\section*{Coupling modulation of a ring beyond the photon-lifetime limit}

I want the small-signal response of the field transmitted past a ring resonator when the drive acts on the coupling between the ring and its bus waveguide. I start from the fields of one round trip, reduce them to a rate equation for the stored field, and linearise that equation. I then determine the error of the linearisation and the error of the reduction, and evaluate the result for an overcoupled ring.

\subsection*{Premises and conventions}

Each optical field is the real part of an envelope times $e^{i\omega t}$, where $\omega$ is the laser frequency, and the squared modulus of an envelope is a power. Four envelopes meet at the coupler: $E$ arrives on the bus, $b$ leaves on the bus, $v$ arrives from the ring, and $u$ leaves into the ring. I assume the following.

\begin{enumerate}
\item Ring and bus each carry one mode, travelling in one direction. The medium is linear and there is no backscattering.
\item The ring has circumference $L$, group index $n_g$ and power attenuation coefficient $\alpha>0$, all independent of frequency over the band of the signal. One round trip delays the envelope by $T=n_gL/c$ and multiplies it by $A=e^{-\alpha L/2}$.
\item The input $E$ is constant and real, with power $P_{\rm in}=E^2$. The laser is on resonance: the carrier phase of one round trip is a multiple of $2\pi$.
\item The coupler is lossless, has no delay of its own and follows the drive instantaneously. Its matrix is a real rotation through an angle $\theta(t)$ between $0$ and $\pi/2$.
\end{enumerate}

With $\sigma=\cos\theta$ and $\kappa=\sin\theta$, the last premise reads
\begin{equation}
\begin{pmatrix} b\\ u\end{pmatrix}
=\begin{pmatrix}\sigma&-\kappa\\ \kappa&\sigma\end{pmatrix}
\begin{pmatrix} E\\ v\end{pmatrix}.
\label{eq:coupler}
\end{equation}
The drive thus changes the power fraction $\kappa^2$ that crosses the coupler without adding a phase to the round trip, so the ring stays on resonance. A balanced Mach--Zehnder interferometer with opposite phase shifts $\pm\theta$ in its arms has this matrix, as multiplication shows:
\begin{equation}
\frac12\begin{pmatrix}1&-i\\-i&1\end{pmatrix}
\begin{pmatrix}e^{i\theta}&0\\0&e^{-i\theta}\end{pmatrix}
\begin{pmatrix}1&i\\i&1\end{pmatrix}
=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.
\end{equation}

The ring is in its steady state until $t=0$, when the modulation begins. A hat denotes the Laplace transform, $\hat f(s)=\int_0^\infty f(t)e^{-st}\,dt$. If a transfer function $H(s)$ has its poles in the left half-plane, a drive $\cos\Omega t$ produces $\mathrm{Re}[H(i\Omega)e^{i\Omega t}]$ once the transient has decayed. A positive phase of $H(i\Omega)$ is therefore a lead.

\subsection*{From the round trip to a rate equation}

Premises 2 and 3 give $v(t)=A\,u(t-T)$. Inserting this in \eqref{eq:coupler}, I obtain
\begin{align}
u(t)&=\kappa(t)E+\sigma(t)A\,u(t-T),\label{eq:u}\\
b(t)&=\sigma(t)E-\kappa(t)A\,u(t-T).\label{eq:b}
\end{align}
All coefficients are real, so all envelopes are real. I define an intrinsic amplitude decay rate $g_i$ and an instantaneous external amplitude decay rate $\gamma(t)$ by
\begin{equation}
A=e^{-g_iT},\qquad \sigma(t)=e^{-\gamma(t)T}.
\label{eq:rates}
\end{equation}
The first definition gives $g_i=\alpha c/(2n_g)$. The value of $\gamma$ at the bias point is $g_e$, and the loaded amplitude decay rate is $g=g_i+g_e$.

Next I put $a=\sqrt{T}\,u$. I multiply \eqref{eq:u} by $\sqrt T$, subtract $a(t-T)$ from both sides and divide by $T$:
\begin{equation}
\frac{a(t)-a(t-T)}{T}
=\frac{\kappa(t)}{\sqrt T}\,E
-\frac{1-e^{-[g_i+\gamma(t)]T}}{T}\,a(t-T).
\end{equation}
Now I let $T\to0$ with the rates and the drive waveform held fixed. This adds the premise that a round trip is short compared with the decay time and with the modulation period, $gT\ll1$ and $\Omega T\ll1$. Since $\kappa^2=1-e^{-2\gamma T}$, the ratio $\kappa/\sqrt T$ tends to
\begin{equation}
\mu(t)=\sqrt{2\gamma(t)}.
\end{equation}
The difference quotient becomes a derivative, and the coefficient of $a(t-T)$ becomes $-(g_i+\gamma)$. In \eqref{eq:b}, $\sigma$ and $A$ tend to one and $\kappa u=(\kappa/\sqrt T)\,a$ tends to $\mu a$. Hence
\begin{align}
\frac{da}{dt}&=-\Big(g_i+\frac{\mu^2}{2}\Big)a+\mu E,\label{eq:rate}\\
b&=E-\mu a.\label{eq:out}
\end{align}
The coupling enters in three places: the damping, the feeding of the ring, and the output.

The quantity $U=a^2=Tu^2$ is the circulating power times the round-trip time, which is the stored energy. Multiplying \eqref{eq:rate} by $2a$ and using $E^2-b^2=2\mu aE-\mu^2a^2$ from \eqref{eq:out}, I find
\begin{equation}
\frac{dU}{dt}=E^2-b^2-2g_iU.
\label{eq:energy}
\end{equation}
The stored energy changes by the input power less the output power and the intrinsic loss, whatever the waveform $\mu(t)$. With the laser off and the coupling at its bias value, \eqref{eq:rate} gives $U\propto e^{-2gt}$. I therefore define the photon lifetime as $\tau_{\rm ph}=1/(2g)$.

\subsection*{The bias point}

For constant $\mu_0=\sqrt{2g_e}$, setting $da/dt=0$ gives
\begin{equation}
a_0=\frac{\mu_0E}{g},\qquad
t_0\equiv\frac{b_0}{E}=1-\frac{2g_e}{g}=\frac{g_i-g_e}{g}.
\label{eq:bias}
\end{equation}
The output is the sum of the incident field $E$ and the field $-\mu_0a_0=-(2g_e/g)E$ released by the ring. The two cancel at critical coupling, $g_e=g_i$. An undercoupled ring, $g_e<g_i$, has $t_0>0$, and an overcoupled ring, $g_e>g_i$, has $t_0<0$.

\subsection*{The photon-lifetime limit}

To define the limit that I want to pass, I first hold the coupling fixed and perturb the propagation in the ring. I replace $A$ by $Ae^{-\eta(t)T}$, where a real $\eta$ changes the loss and an imaginary $\eta$ changes the round-trip phase and makes the envelopes complex. The same limit as before adds $-\eta a$ to the right side of \eqref{eq:rate}. To first order in $\eta$, the change $\delta a$ of the stored field and the change $\delta b$ of the output obey
\begin{equation}
\frac{d\,\delta a}{dt}=-g\,\delta a-\eta a_0,\qquad
\delta b=-\mu_0\,\delta a.
\end{equation}
Transforming and using $\mu_0a_0=2g_eE/g$, I get
\begin{equation}
\frac{\widehat{\delta b}}{E\hat\eta}=\frac{2g_e}{g\,(s+g)},\qquad
R_{\rm cav}(s)=\frac{g}{s+g},
\label{eq:cav}
\end{equation}
where $R_{\rm cav}$ is the response divided by its value at $s=0$. Its squared modulus is $g^2/(\Omega^2+g^2)$. This falls to one half at $\Omega=g=1/(2\tau_{\rm ph})$ and tends to zero at high frequency. That corner is the photon-lifetime limit on resonance. It arises because the perturbation reaches the output through $\delta a$, which relaxes at the rate $g$.

\subsection*{Modulating the coupling}

I now set $\eta=0$ and write
\begin{equation}
\mu(t)=\mu_0[1+m(t)],\qquad a(t)=a_0[1+y(t)],
\end{equation}
with $|m(t)|\le M<1$. The external rate is then $\gamma=g_e(1+m)^2$, so its first-order change is $2g_em$. I substitute into \eqref{eq:rate}, divide by $a_0$, and use $\mu_0E=ga_0$:
\begin{equation}
\frac{dy}{dt}=-\big[g_i+g_e(1+m)^2\big](1+y)+g(1+m).
\end{equation}
Among the terms without $y$, the constants cancel because $g=g_i+g_e$. The terms linear in $m$ are $-2g_em$ from the damping and $+gm$ from the feeding, and they add to $(g_i-g_e)m$. Treating \eqref{eq:out} in the same way, I have, before any expansion in $m$,
\begin{align}
\frac{dy}{dt}&=-\big[g_i+g_e(1+m)^2\big]y+(g_i-g_e)m-g_em^2,\label{eq:y}\\
\frac{\delta b}{E}&=-\frac{2g_e}{g}\,(m+y+my),\label{eq:db}
\end{align}
where $\delta b=b-b_0$. Keeping the terms of first order, which I mark with the index 1, gives
\begin{equation}
\frac{dy_1}{dt}=-gy_1+(g_i-g_e)m,\qquad
\frac{\delta b_1}{E}=-\frac{2g_e}{g}\,(m+y_1).
\label{eq:lin}
\end{equation}
The output has two contributions. The term $m$ is the change in how much of the existing stored field is released, and it follows the drive without delay. The term $y_1$ is the change of the stored field itself. Since $y_1(0)=0$, its transform is
\begin{equation}
\hat y_1=\frac{g_i-g_e}{s+g}\,\hat m.
\label{eq:y1}
\end{equation}
I add the two contributions over a common denominator:
\begin{equation}
1+\frac{g_i-g_e}{s+g}=\frac{s+g+g_i-g_e}{s+g}=\frac{s+2g_i}{s+g}.
\end{equation}
The transfer function from the coupling to the output field is therefore
\begin{equation}
H(s)\equiv\frac{\widehat{\delta b_1}}{E\hat m}
=-\frac{2g_e}{g}\,\frac{s+2g_i}{s+g}.
\label{eq:H}
\end{equation}
Its static value is $H(0)=-4g_eg_i/g^2$. This equals $2g_e\,\partial t_0/\partial g_e$ calculated from \eqref{eq:bias}, as it must for a slow change $2g_em$ of the external rate. Because $g_i$ and $g_e$ are positive, $H(0)$ is not zero, and I can divide by it:
\begin{equation}
\boxed{\;R(s)\equiv\frac{H(s)}{H(0)}=\frac{g\,(s+2g_i)}{2g_i\,(s+g)}\;}
\label{eq:R}
\end{equation}
The pole at $s=-g$ is the same as in \eqref{eq:cav}. Coupling modulation adds a zero at $s=-2g_i$, which compensates the roll-off of that pole at high frequency.

\subsection*{The plateau and the flat response}

For $|s|\gg g$ and $|s|\gg 2g_i$, the response \eqref{eq:R} tends to the nonzero constant
\begin{equation}
R_\infty=\frac{g}{2g_i}=\frac12\Big(1+\frac{g_e}{g_i}\Big).
\label{eq:plateau}
\end{equation}
In this limit $\hat y_1/\hat m$ vanishes by \eqref{eq:y1}, and the direct term $H(\infty)=-2g_e/g$ remains. The approach to the plateau follows from the modulus at $s=i\Omega$:
\begin{equation}
|R(i\Omega)|^2=\frac{R_\infty^2\Omega^2+g^2}{\Omega^2+g^2}
=1+(R_\infty^2-1)\,\frac{\Omega^2}{\Omega^2+g^2}.
\label{eq:mag}
\end{equation}
The last fraction rises monotonically from zero to one, so $|R|$ moves monotonically from $1$ to $R_\infty$. There are three cases.

An undercoupled ring has $1/2<R_\infty<1$, and its response steps down. If $g_e/g_i\ge\sqrt2-1$, then $R_\infty^2\ge1/2$ and $|R|^2$ does not fall to one half at any finite frequency. An overcoupled ring has $R_\infty>1$, and its response steps up. At critical coupling $g=2g_i$, the zero cancels the pole, and
\begin{equation}
R(s)=1,\qquad H(s)=-1\qquad\text{for all } s.
\end{equation}
The cancellation can be read from \eqref{eq:lin}. At $g_e=g_i$ the added feeding equals the added damping, so the stored field has no first-order source and $y_1$ stays zero.

The phase of the response is
\begin{equation}
\varphi(\Omega)=\arctan\frac{\Omega}{2g_i}-\arctan\frac{\Omega}{g}.
\label{eq:phase}
\end{equation}
It vanishes at low and at high frequency, and between them it is a lead for an overcoupled ring and a lag for an undercoupled one. Its derivative vanishes where $2g_i/(\Omega^2+4g_i^2)=g/(\Omega^2+g^2)$. For $g_e\ne g_i$ this fixes the position and the value of the extremum:
\begin{equation}
\Omega_*=\sqrt{2g_ig},\qquad
\sin\varphi(\Omega_*)=\frac{g-2g_i}{g+2g_i}.
\label{eq:phasemax}
\end{equation}

For the response in time I take a step, $m=M$ for $t>0$, which stands for an edge long compared with $T$ and short compared with $1/g$. The solution of \eqref{eq:lin} is $y_1=M(g_i-g_e)(1-e^{-gt})/g$, and so
\begin{equation}
\frac{\delta b_1(t)}{E\,M\,H(0)}=1+(R_\infty-1)\,e^{-gt}.
\label{eq:step}
\end{equation}
The output change jumps to $R_\infty$ times its final value and then relaxes with the time constant $1/g=2\tau_{\rm ph}$. The photon lifetime sets the duration of this relaxation, whose amplitude vanishes at critical coupling.

\subsection*{The transmitted power}

The output power is $P=(b_0+\delta b)^2$, with first-order change $\delta P_1=2b_0\,\delta b_1$. From \eqref{eq:bias} and \eqref{eq:H},
\begin{equation}
G(s)\equiv\frac{\widehat{\delta P_1}}{P_{\rm in}\hat m}=2t_0H(s)
=\frac{4g_e(g_e-g_i)}{g^2}\,\frac{s+2g_i}{s+g}.
\label{eq:G}
\end{equation}
Away from critical coupling, $G(s)/G(0)=R(s)$, so the power has the same normalised response as the field. The omitted term $\delta b^2$ is small beside $2b_0\,\delta b$ when $|\delta b|\ll|b_0|$.

At critical coupling $b_0=0$ and $G$ vanishes. The field is then $b=-Em$ to first order, and the power begins at second order, $P=P_{\rm in}m^2$. A drive $m=M\cos\Omega t$ gives $P=\tfrac12P_{\rm in}M^2(1+\cos2\Omega t)$. The flat linear response is thus a property of the field, and a power signal linear in the drive requires $g_e\neq g_i$.

The energy balance explains the position of the zero. The first-order part of \eqref{eq:energy} is
\begin{equation}
\widehat{\delta P_1}=-(s+2g_i)\,\widehat{\delta U_1},\qquad
\delta U_1=2a_0^2\,y_1.
\end{equation}
Inserting \eqref{eq:y1} and $a_0^2=2g_eP_{\rm in}/g^2$ reproduces \eqref{eq:G}. The factor $s+2g_i$ contains the rate at which stored energy is lost inside the ring. At high frequency the swing of the stored energy falls as $1/\Omega$, while its time derivative, the power exchanged with the bus, keeps a constant amplitude.

\subsection*{The error of the linearisation}

I need to know that the terms dropped from \eqref{eq:y} and \eqref{eq:db} stay small at high frequency. Suppose that $dx/dt=-\Gamma(t)x+f(t)$ with $x(0)=0$, $\Gamma(t)\ge\Gamma_0>0$ and $|f|\le f_0$. The integrating factor gives
\begin{equation}
|x(t)|\le\int_0^t f_0\,e^{-\Gamma_0(t-t')}\,dt'\le\frac{f_0}{\Gamma_0}.
\label{eq:lemma}
\end{equation}
Applied to \eqref{eq:y}, this yields
\begin{equation}
|y|\le Y\equiv\frac{|g_i-g_e|\,M+g_eM^2}{g_i+g_e(1-M)^2}.
\end{equation}
Subtracting the first equation of \eqref{eq:lin} from \eqref{eq:y}, I find that the remainder $r=y-y_1$ obeys
\begin{equation}
\frac{dr}{dt}=-gr-g_e\big[m^2+(2m+m^2)y\big].
\end{equation}
A second use of \eqref{eq:lemma} gives $|r|\le(g_e/g)[M^2+(2M+M^2)Y]$. By \eqref{eq:db}, the error of the output is $\delta b-\delta b_1=-(2g_e/g)(r+my)E$, so
\begin{equation}
\left|\frac{\delta b-\delta b_1}{E}\right|\le
\frac{2g_e}{g}\Big\{\frac{g_e}{g}\big[M^2+(2M+M^2)Y\big]+MY\Big\}.
\label{eq:bound}
\end{equation}
Since $Y$ is of order $M$ or smaller, this bound is of order $M^2$. It holds for any waveform with $|m|\le M$, so within the rate equation the linearisation is as well controlled on the plateau as at low frequency.

\subsection*{The effect of a finite round-trip time}

To examine the limit $T\to0$, I linearise \eqref{eq:u} and \eqref{eq:b} directly. From here on $\sigma=e^{-g_eT}$ and $\kappa=\sqrt{1-\sigma^2}$ denote the bias values. The steady state is
\begin{equation}
u_0=\frac{\kappa E}{1-A\sigma},\qquad
b_0=\frac{(\sigma-A)E}{1-A\sigma}.
\end{equation}
A change $\delta\theta$ gives $\delta\sigma=-\kappa\,\delta\theta$ and $\delta\kappa=\sigma\,\delta\theta$. In \eqref{eq:u} the coefficient of $\delta\theta$ is then $\sigma E-\kappa Au_0=b_0$, and in \eqref{eq:b} it is $-\kappa E-\sigma Au_0=-u_0$. A delay by $T$ multiplies a transform by $z=e^{-sT}$, so to first order
\begin{equation}
\widehat{\delta u}=b_0\,\widehat{\delta\theta}+A\sigma z\,\widehat{\delta u},\qquad
\widehat{\delta b}=-u_0\,\widehat{\delta\theta}-\kappa Az\,\widehat{\delta u}.
\end{equation}
I solve the first equation for $\widehat{\delta u}$, insert it in the second, and use $\kappa b_0=(\sigma-A)u_0$:
\begin{equation}
\frac{\widehat{\delta b}}{\widehat{\delta\theta}}
=-u_0\Big[1+\frac{Az(\sigma-A)}{1-A\sigma z}\Big]
=-u_0\,\frac{1-A^2z}{1-A\sigma z}.
\label{eq:delay}
\end{equation}
With $m=\delta\kappa/\kappa$, that is $\delta\theta=(\kappa/\sigma)m$, this returns \eqref{eq:H} as $T\to0$.

By \eqref{eq:rates}, $A^2z=e^{-(s+2g_i)T}$ and $A\sigma z=e^{-(s+g)T}$. The zero at $-2g_i$ and the pole at $-g$ therefore keep their positions at finite $T$, and each is repeated at intervals of $2\pi i/T$. I divide \eqref{eq:delay} by its value at $s=0$ and use $1-e^{-x}=2e^{-x/2}\sinh(x/2)$ in all four factors. The exponentials cancel, leaving
\begin{equation}
R_T(s)=\frac{\sinh(gT/2)}{\sinh(g_iT)}\,
\frac{\sinh[(s+2g_i)T/2]}{\sinh[(s+g)T/2]}.
\label{eq:RT}
\end{equation}
At critical coupling $R_T(s)=1$ identically, so the flat response holds for any round-trip time under premises 1 to 4.

For other couplings I expand each factor with $\sinh x=x(1+x^2/6+\dots)$. The leading terms give $R(s)$. The corrections add to $T^2/24$ times $g^2+(s+2g_i)^2-4g_i^2-(s+g)^2=2s(g_i-g_e)$, and thus
\begin{equation}
R_T(s)=R(s)\Big[1+\frac{(g_i-g_e)\,sT^2}{12}+O(T^4)\Big].
\label{eq:corr}
\end{equation}
Along the frequency axis, $|\sinh(x+i\psi)|^2=\sinh^2x+\sin^2\psi$ turns \eqref{eq:RT} into
\begin{equation}
|R_T(i\Omega)|^2=\frac{\sinh^2(gT/2)}{\sinh^2(g_iT)}\,
\frac{\sinh^2(g_iT)+\sin^2(\Omega T/2)}{\sinh^2(gT/2)+\sin^2(\Omega T/2)}.
\end{equation}
This is periodic in $\Omega/2\pi$ with the free spectral range $1/T$, and monotonic in $\sin^2(\Omega T/2)$. The modulus goes from $1$ at zero frequency to
\begin{equation}
|R_T(i\pi/T)|=\frac{\tanh(gT/2)}{\tanh(g_iT)}
\label{eq:half}
\end{equation}
at half the free spectral range, and returns to $1$ at the full range. For $gT\ll1$ the value \eqref{eq:half} tends to $R_\infty$. The result \eqref{eq:R} therefore holds under premises 1 to 4 with $M\ll1$, $gT\ll1$ and $\Omega T\ll1$, and it describes a plateau in the window $g\ll\Omega\ll1/T$.

\subsection*{Numerical illustration: an overcoupled silicon ring}

I take a model silicon ring with an assumed circumference of 0.1 mm, an assumed group index of 4 and an assumed power attenuation coefficient of 2 cm$^{-1}$, biased at $g_e=3g_i$. The numbers below belong to this model. The round-trip time is 1.33 ps and the free spectral range is 749 GHz. The rates are $g_i=$ 7.49 ns$^{-1}$, $g_e=$ 22.5 ns$^{-1}$ and $g=$ 30.0 ns$^{-1}$. The coupler transfers 5.82 percent of the power, and $gT=$ 0.040. The photon lifetime is 16.7 ps, which puts the corner of \eqref{eq:cav} at $g/2\pi=$ 4.77 GHz.

With $g=4g_i$, equations \eqref{eq:bias}, \eqref{eq:H} and \eqref{eq:R} give
\begin{equation}
t_0=-\frac12,\quad H(0)=-\frac34,\quad H(\infty)=-\frac32,\quad
R(s)=2\,\frac{s+2g_i}{s+4g_i}.
\end{equation}
The zero lies at $2g_i/2\pi=$ 2.39 GHz and the plateau is $R_\infty=2$. By \eqref{eq:phasemax} the largest phase lead is $\arcsin(1/3)$, or 19.5 degrees, reached at 3.37 GHz. By \eqref{eq:step} a step produces twice the final output change at first, and the excess decays with a time constant of 33.4 ps. Equations \eqref{eq:mag}, \eqref{eq:phase} and \eqref{eq:cav} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Omega/2\pi$ (GHz) & $|R|$ & $\varphi$ (degrees) & $|R_{\rm cav}|$\\
\hline
1 & 1.061 & 10.9 & 0.979\\
5 & 1.603 & 18.2 & 0.690\\
20 & 1.959 & 6.6 & 0.232\\
50 & 1.993 & 2.7 & 0.095\\
\hline
\end{tabular}
\end{center}

At the highest of these frequencies, the finite round-trip time gives $|R_T/R-1|=$ 0.070 percent, in agreement with \eqref{eq:corr}. At half the free spectral range, \eqref{eq:half} gives 1.9998.

For a drive amplitude $M=$ 0.01, the bound \eqref{eq:bound} on the nonlinear error of the field is 2.0 percent of the plateau amplitude $|H(\infty)|M$. The bias output power is $P_{\rm in}/4$. By \eqref{eq:G}, the first-order power modulation has an amplitude of 3 percent of this output at low frequency and 5.98 percent at 50 GHz. At that frequency, 10.5 times the photon-lifetime corner, modulation of the loss or phase inside the ring retains 9.5 percent of its static field response, while modulation of the coupling gives 1.99 times its static response, within one percent of the plateau.

Coupling modulation and modulation of the loss or phase move in opposite directions in this ring, as the plot of their responses against frequency shows: $|R|$ rises to the plateau $R_\infty=2$, while $|R_{\rm cav}|$ rolls off beyond the corner at 4.77 GHz. I also plot $|R|$ for two weaker couplings with the same $g_i=$ 7.49 ns$^{-1}$. The response is flat at critical coupling, and for the undercoupled ring with $g_e=g_i/2$ it steps down only to $3/4$.

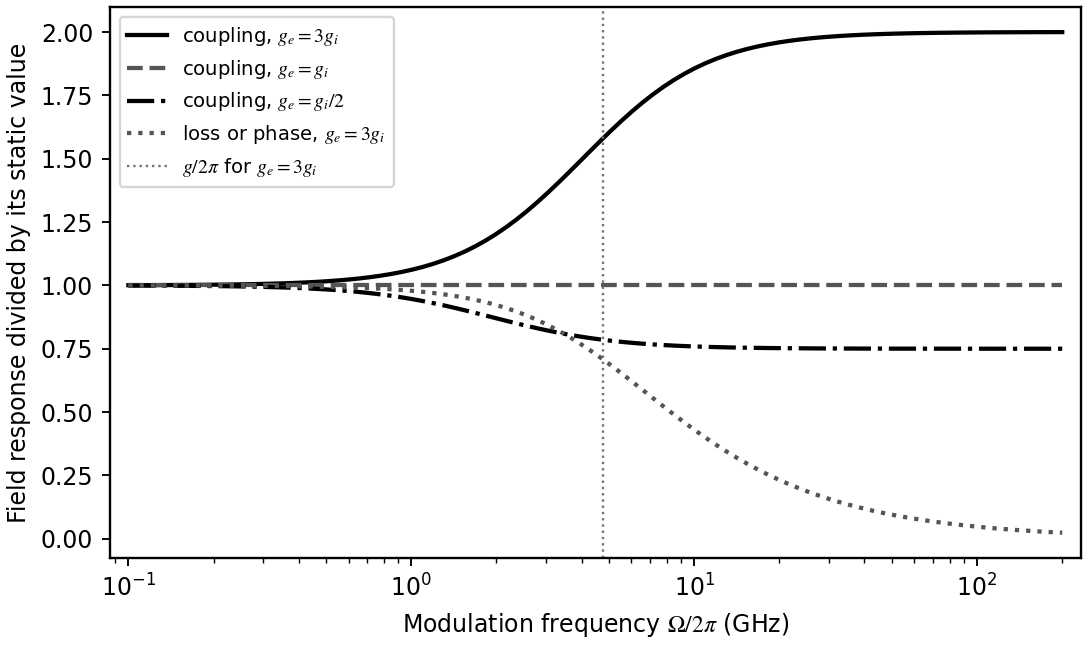

